# Solution key: healing depth beside an undulating trench wall

**Question.** A wall undulation $A\cos qy$, with $q=2\pi/Y$, borders a semi-infinite lamellar array. Linear elasticity gives the healing depth $\xi=Y^2/(4\pi^2\lambda)$, with $\lambda=\sqrt{K/B}$. Locate the small-amplitude assumption, derive the first correction when it is dropped, and evaluate it for $Y=$ 50 nm beside a PS-b-PMMA array of period 28 nm. Take the assumed model values $\lambda=$ 3 nm and $A=$ 2 nm.

## 1. Where the assumption enters

Label each lamella by its rest position $x\ge 0$; its displaced position is $x+u(x,y)$. The pattern is uniform through the film thickness. A lamella tilted by $\theta$, with $\tan\theta=u_y$, has its normal spacing multiplied by $(1+u_x)\cos\theta$. To second order in $u$, the strain is therefore

$$e=u_x-\tfrac12u_y^2 .$$

Take the energy per unit film thickness, integrated over the rest area, as

$$F=\tfrac12\int\left(Be^2+Ku_{yy}^2\right)dx\,dy .$$

Setting its first variation to zero gives

$$e_x-(e\,u_y)_y=\lambda^2u_{yyyy}. \qquad (1)$$

The small-amplitude assumption replaces $e$ by $u_x$ and drops the product $e\,u_y$. What remains is $u_{xx}=\lambda^2u_{yyyy}$, whose decaying solution is

$$u_1=A\cos(qy)\,e^{-\kappa x},\qquad \kappa=\lambda q^2=1/\xi .$$

## 2. First correction

Write $u=u_1+u_2$, with $u_2$ of order $A^2$. Equation (1) at this order reads

$$u_{2,xx}-\lambda^2u_{2,yyyy}=\tfrac12\left(u_{1,y}^2\right)_x+(u_{1,x}u_{1,y})_y=\tfrac12\kappa q^2A^2\,(3\cos2qy-1)\,e^{-2\kappa x}.$$

The wall already fixes $u=A\cos qy$, so $u_2(0,y)=0$. The far array is free of stress and free to translate, so $u_{2,x}\to0$. These conditions give

$$u_2=\frac{A^2}{8\lambda}\left[1-e^{-2\kappa x}+\left(e^{-4\kappa x}-e^{-2\kappa x}\right)\cos2qy\right].$$

The $\cos qy$ term is unchanged at order $A^2$, and so is $\xi$. The new feature is a uniform shift away from the wall that does not decay:

$$\boxed{\Delta=u_2(x\to\infty)=\frac{A^2}{8\lambda}}$$

It is independent of $Y$.

## 3. Size in this setting

| Quantity | Value |
|---|---|
| Healing depth $\xi$ | 21.1 nm |
| Far shift $\Delta$ | 0.167 nm |
| $\Delta/A$ | 8.33 % |
| $\Delta$ / period | 0.595 % |

The linear amplitude $Ae^{-x/\xi}$ falls to $\Delta$ at

$$x_*=\xi\ln\frac{8\lambda}{A},$$

which is 52.5 nm, or 1.87 periods. Deeper than this, the linear undulation is smaller than the far shift that linear theory omits. These values belong to the model with the assumed $\lambda$ and $A$.

The linear amplitude $Ae^{-x/\xi}$ is compared with the far shift $\Delta$ on a logarithmic scale against depth, for $Y=$ 50 nm, $\lambda=$ 3 nm and $A=$ 2 nm. The amplitude falls along a straight line and crosses the constant level $\Delta$ at $x_*$; by a depth of 100 nm it is only 11 % of the shift.

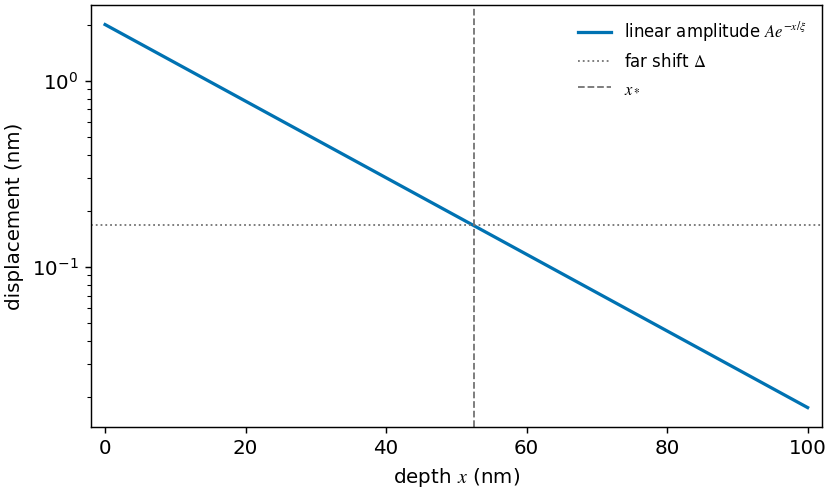

## 4. Check without expanding in $A$

Any $u$ obeying $e=\lambda u_{yy}$ satisfies (1), because then $e_x-(e\,u_y)_y=\lambda\left(u_x-\tfrac12u_y^2\right)_{yy}=\lambda^2u_{yyyy}$. Substituting $u=2\lambda\ln S$ turns this condition into $S_x=\lambda S_{yy}$. The harmonics of $S$ decay with depth and its mean over $y$ is conserved. The wall value $S(0,y)=e^{A\cos qy/2\lambda}$ has mean $I_0(A/2\lambda)$, where $I_0$ is the modified Bessel function, so

$$\Delta=2\lambda\ln I_0\!\left(\frac{A}{2\lambda}\right)=\frac{A^2}{8\lambda}+O(A^4).$$

This evaluates to 0.1655 nm, against 0.1667 nm from the first correction.